Student: A WS₂ domain supposedly becomes a sharp triangle once one edge family advances twice as fast as the other. Why should an edge shrink to nothing?

Lecturer: Let's find the assumption. Take an isolated monolayer domain with six straight edges, normals 60° apart, alternately at distances h₁ and h₂ from the centre. Intersecting neighbouring edges gives the lengths

L₁ = (2/√3)(2h₂ − h₁), L₂ = (2/√3)(2h₁ − h₂). (1)

With constant normal speeds v₁, v₂ > 0, the sides become proportional to 2v₂ − v₁ and 2v₁ − v₂. Both are positive for 1/2 < r < 2, where r = v₁/v₂, giving a hexagon. Otherwise the limiting shape is a triangle.

Student: So you assumed that speed is independent of length. But edges cost energy.

Lecturer: Then give them free energies γ₁ and γ₂ per length, with 1/2 < γ₁/γ₂ < 2. Each WS₂ unit covers Ω = √3a²/2, with a the lattice constant, and releases a fixed free energy Δμ > 0 on joining. Advance one type-1 edge by δh. It shortens by 2δh/√3, each neighbour lengthens by that much, and L₁δh/Ω units join. The free energy changes by

δG = [(2/√3)(2γ₂ − γ₁) − L₁Δμ/Ω]δh.

The net release per unit is therefore Δμ(1 − ℓ₁/L₁), where

ℓ₁ = 2(2γ₂ − γ₁)Ω/(√3Δμ) > 0. (2)

Assume speed proportional to this release: dh₁/dt = v₁(1 − ℓ₁/L₁), with v₁ now the speed of a long edge. Swapping indices gives the type-2 equations. Then (1) yields

dL₁/dt = (2/√3)[2v₂(1 − ℓ₂/L₂) − v₁(1 − ℓ₁/L₁)]. (3)

Student: Those extra terms fade in a domain that keeps growing. Why care?

Lecturer: For 1/2 < r < 2 they do. Insert the uncorrected lengths, proportional to t, into the ℓ/L terms and integrate from a reference time t₀. The first correction is

ΔL₁ = [rℓ₁/(2 − r) − 2ℓ₂/(2r − 1)] ln(t/t₀).

A logarithm loses to t, so the limiting proportions survive.

For r > 2, however, a shrinking type-1 edge slows until it advances at just twice its neighbours' speed. Setting (3) to zero as L₂ → ∞ gives

L₁ = ℓ₁r/(r − 2). (4)

The right side of (3) decreases with L₁, so this length is stable. The triangle keeps blunt corners of fixed size.

Student: But (4) diverges at r = 2, right at the threshold.

Lecturer: There, for ℓ₁, ℓ₂ ≪ L₁ and ℓ₂/L₂ ≪ ℓ₁/L₁, the equations reduce to dL₁/dt = 4v₂ℓ₁/(√3L₁) and dL₂/dt = 2√3v₂. Divide and integrate. To leading order at large size,

L₁ = √(4ℓ₁L₂/3). (5)

The corner grows, yet L₁/L₂ → 0. The criterion survives as a statement about infinitely large domains.

Student: How large is this on sapphire with added hydrogen?

Lecturer: Take the compiled value a = 3.153 Å (arXiv:1605.07067). Let substrate and hydrogen act through assumed model parameters: γ₁ = 4 eV/nm, γ₂ = 5 eV/nm, Δμ = 20 meV and r = 3. Then ℓ₁ = 29.8 nm, and (4) gives corners of 89.5 nm, or 0.89% of a 10 µm side. At r = 2, (5) gives 630 nm, or 6.3%. Constant speeds give a limiting ratio of zero in both cases.

How large must a domain grow before it looks like a sharp triangle? The plot shows L₁/L₂ against L₂ from the large-size results (4) and (5) at fixed ℓ₁ = 29.8 nm, with the limiting ratio 1/4 of a hexagon at r = 3/2 for comparison. At r = 3 the ratio falls as 1/L₂ and reaches 1% at a side of 8.9 µm, while at the threshold r = 2 it falls only as 1/√L₂ and needs 400 µm.

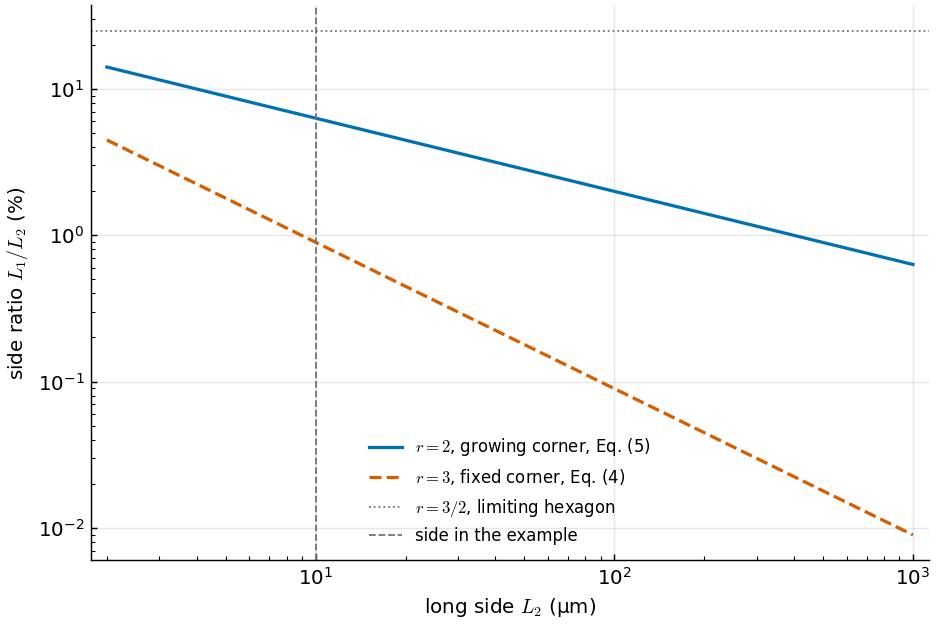

If more hydrogen halves Δμ at fixed r and edge energies, (2) doubles ℓ₁, and the model's corners at r = 3 widen to 179 nm.